# Most of a 1 eV bias window can stand idle in a tunnelling film

A voltage of 1 V across an insulating film opens a 1 eV window of occupied emitter states that face empty collector states. It is commonly expected that the whole window feeds the tunnelling current, so that a window ten times wider supplies ten times as many useful electrons. We tested this for two films of equal capacitance, 10 Å of SiO₂ and 51 Å of HfO₂, by dividing the calculated current at 1 V into slices of electron energy and summing them downwards from the emitter Fermi level.

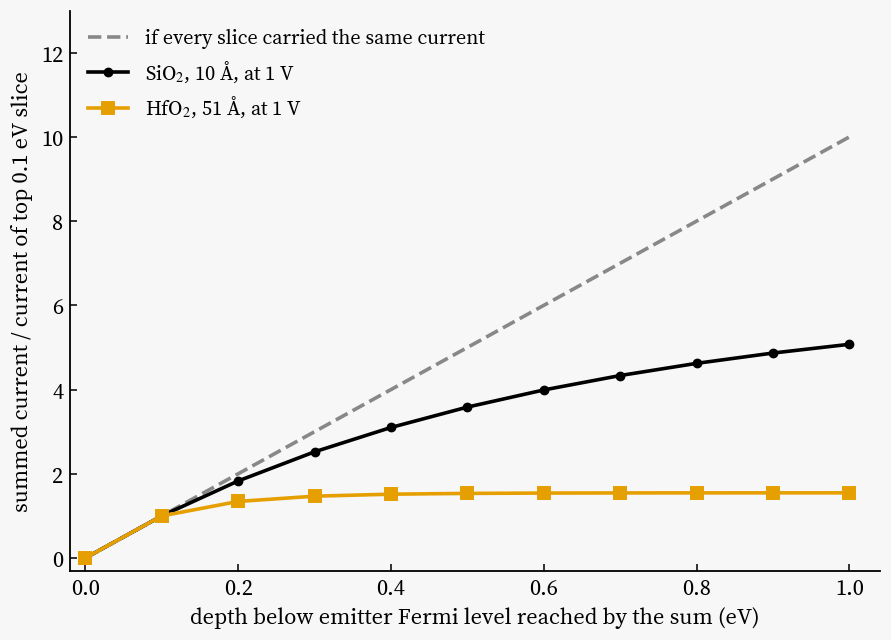

**Figure 1. Build-up of the direct-tunnelling current with depth below the emitter Fermi level.** Black circles: SiO₂; orange squares: HfO₂. The voltage across each film is fixed at 1 V, and only the depth to which the sum extends changes along the horizontal axis. Each curve is divided by the current of its own uppermost 0.1 eV slice, so the heights do not compare the absolute leakage of the films. Dashed line: equal current from every slice. Semiclassical (WKB) calculation at zero temperature for identical metal electrodes with deep bands; every slice includes all in-plane momenta. Conduction through traps is left out.

The expectation fails in both films, but to very different degrees. At the right edge of Fig. 1, the SiO₂ sum reaches about half the height of the dashed line, and its last slice still adds roughly a fifth of what the first one gave. The HfO₂ sum has levelled off long before. Its shape also reveals how the contributions die away. Let $r$ be the rise from the orange square at 0.1 eV to the one at 0.2 eV. If every slice carried the same fraction $r$ of the slice above it, the sum would converge to $1/(1-r)$. The plateau agrees with this value within reading accuracy, so the decay with depth is close to exponential. The reciprocal of the plateau height is the share of the uppermost slice: nearly two thirds of the HfO₂ current comes from the top tenth of the window.

The contrast is mainly one of thickness. A deeper electron meets a higher barrier, and the penalty accumulates along the whole path. At low bias, the tunnelling exponent grows with depth at the rate $d\sqrt{2m/\phi}/\hbar$, where $d$ is the film thickness, $m$ the tunnelling mass and $\phi$ the barrier height. HfO₂ has both the lighter mass (0.17 against 0.42 electron masses) and the lower barrier (1.4 against 3.1 eV). In the ratio $m/\phi$ these differences almost cancel, leaving $\sqrt{m/\phi}$ only about 5% smaller than in SiO₂, whereas $d$ is 5.1 times larger. At 1 V the tilt of the barrier widens the gap further, to 11.9 per eV for HfO₂ against 2.07 per eV for SiO₂.

The orange plateau does not mean that the HfO₂ current saturates with voltage. At 1 V this current is 15 times larger than a linear extrapolation from low bias; for SiO₂ the corresponding factor is only 1.16. The voltage acts on HfO₂ chiefly by tilting the barrier, which lowers the exponent for an electron at the Fermi level by 5.33 and raises its transmission about 200-fold. The poor use of the widened window takes back much of that gain, but far from all of it. In the thick film, then, added voltage increases the current by easing the passage of electrons near the Fermi level, while the deeper states that it makes available contribute almost nothing.